**Lecturer:** Silicon-doped AlGaAs grows at 750 °C. How does the site ratio $r=A/D$, with $A=[\mathrm{Si_{As}^-}]$ and $D=[\mathrm{Si_{III}^+}]$, respond to arsenic pressure, silicon content, alloy composition and temperature? Assume dilute, fully ionised silicon, no other charged defects, Boltzmann carriers, one kind of group-III site, and equilibrium with ideal As$_4$ gas at pressure $p$. All densities refer to the growth temperature.

**Student:** One arsenic atom is a quarter of a molecule. Shouldn't $r$ vary as $p^{-1/4}$?

**Lecturer:** Moving silicon to an arsenic site releases an arsenic atom, but also takes up a group-III atom and two electrons. With chemical potentials $\mu$ and Fermi level $E_F$,

$$k_BT\ln r=\mu_{\rm III}-\mu_{\rm As}+2E_F+\text{const}.$$

At fixed temperature and composition the crystal fixes $\mu_{\rm III}+\mu_{\rm As}$, so $\mu_{\rm As}$ counts twice. Up to constants, $\mu_{\rm As}=\tfrac14k_BT\ln(p/p_0)$ and $E_F=k_BT\ln(n/n_i)$, where $p_0$ is the starting pressure, $n$ the electron density and $n_i$ the intrinsic density. Hence

$$r=K\left(\frac{p}{p_0}\right)^{-1/2}\left(\frac{n}{n_i}\right)^2,\tag{1}$$

with $K$ depending on temperature and composition.

**Student:** Then quadrupling $p$ halves $r$?

**Lecturer:** At fixed $n$, yes. But we fix the total silicon, $N=A+D$. Acceptors turning into donors raise $n$, which opposes the change. With hole density $h=n_i^2/n$, neutrality reads

$$n-h=D-A=N\,\frac{1-r}{1+r}.\tag{2}$$

Differentiate both equations and eliminate $d\ln n$:

$$(1+g)\,d\ln r=d\ln K-\tfrac12\,d\ln p+2t\,d\ln\frac{N}{n_i},\tag{3}$$

$$g=\frac{4Nr}{(1+r)^2(n+h)},\qquad t=\frac{n-h}{n+h}.$$

Since $g>0$, raising $p$ lowers $r$ less than the square-root law suggests. In n-type material $t>0$, so adding silicon raises $r$. An alloy change assumed to halve $n_i$ at fixed $K$ acts on $r$ like doubling $N$.

**Student:** Surely heating evens out the two sites?

**Lecturer:** Assume $K\propto e^{-Q_K/k_BT}$ and $n_i\propto e^{-Q_i/k_BT}$. At fixed $p$ and $N$, (3) gives

$$\frac{d\ln r}{dT}=\frac{Q_K-2tQ_i}{(1+g)\,k_BT^2}.$$

Heating therefore lowers $r$ if $Q_K<2tQ_i$: the fall of $(n/n_i)^2$ outweighs the rise of $K$.

**Student:** Those are derivatives. Do they survive finite changes?

**Lecturer:** Take a model alloy with assumed values $N$ = 5 × 10¹⁷ cm$^{-3}$, $n_i$ = 10¹⁶ cm$^{-3}$, $K$ = 2 × 10⁻⁴, $Q_K$ = 1.5 eV and $Q_i$ = 1.0 eV. At $p_0$, (1) and (2) give $r$ = 0.212, $g$ = 0.886 and $t$ = 0.998, so heating should lower $r$. We estimate each response by integrating (3) with $g$ and $t$ frozen, then solve (1) and (2) afresh. The entries are factors relative to the starting state.

| Change | $r$, estimated | $r$, solved | $D-A$, solved |
|---|---|---|---|
| $p$ quadrupled | 0.692 | 0.668 | 1.16 |
| $N$ doubled | 2.08 | 1.83 | 1.35 |
| $n_i$ halved at fixed $K$ | 2.08 | 1.83 | 0.677 |
| Heating by 30 K | 0.918 | 0.917 | 1.04 |

All four predicted signs hold. Doubling the silicon falls short of its estimate because the feedback $g$ grows to 1.83.

**Student:** If silicon keeps raising $r$, won't enough of it make the layer p-type?

**Lecturer:** Not while $K(p/p_0)^{-1/2}<1$. Then $r\ge1$ would require $n>n_i$ by (1), but $n\le n_i$ by (2). So $r$ stays below 1, approaching it as $N$ grows, and

$$n<n_iK^{-1/2}\left(\frac{p}{p_0}\right)^{1/4}.$$

In the starting model this ceiling is 7.07 × 10¹⁷ cm$^{-3}$. Quadrupling the arsenic pressure raises it by a factor $\sqrt2$.

To see $r$ approach 1 without crossing it, we solve (1) and (2) against $N$ at $p_0$ and $4p_0$, holding the temperature at 750 °C, $n_i$ at 10¹⁶ cm$^{-3}$ and $K$ at 2 × 10⁻⁴. The ratio starts near $K(p/p_0)^{-1/2}$ while $N\ll n_i$, rises roughly as $N^2$ once silicon supplies the electrons, and levels off below 1 as $n$ nears its ceiling. Quadrupling $p$ halves $r$ at low doping, but the curves merge at high doping, where the feedback $g$ is large.

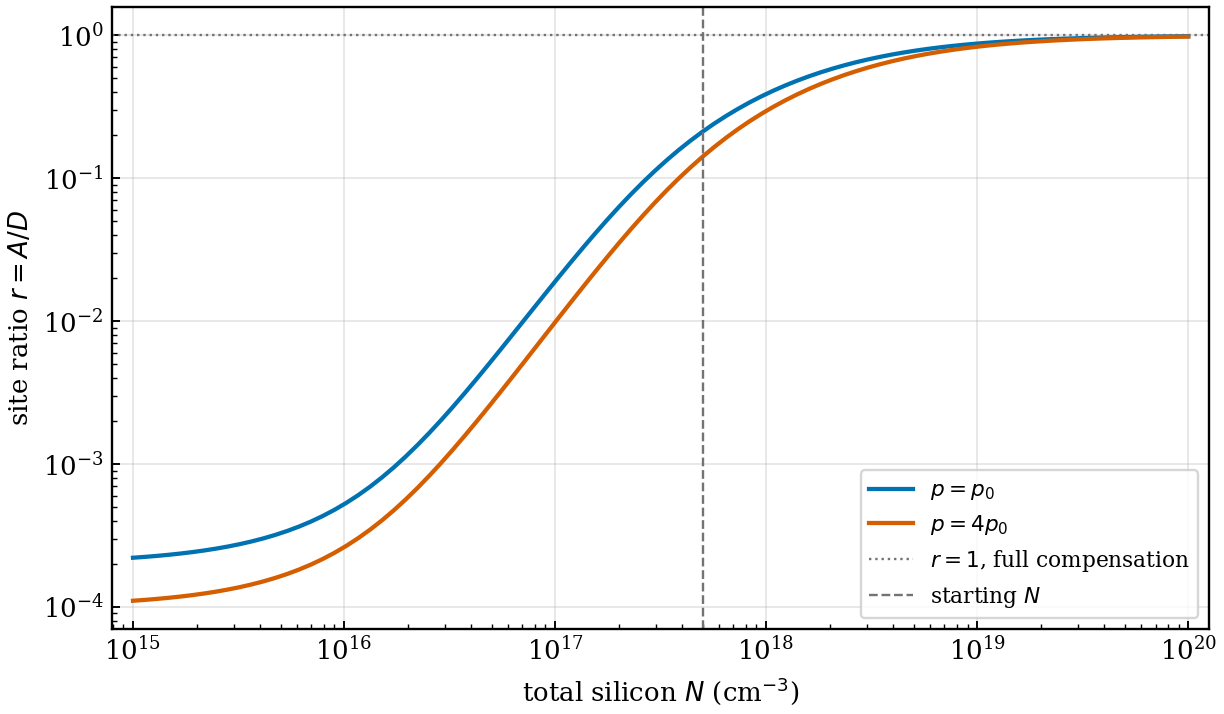

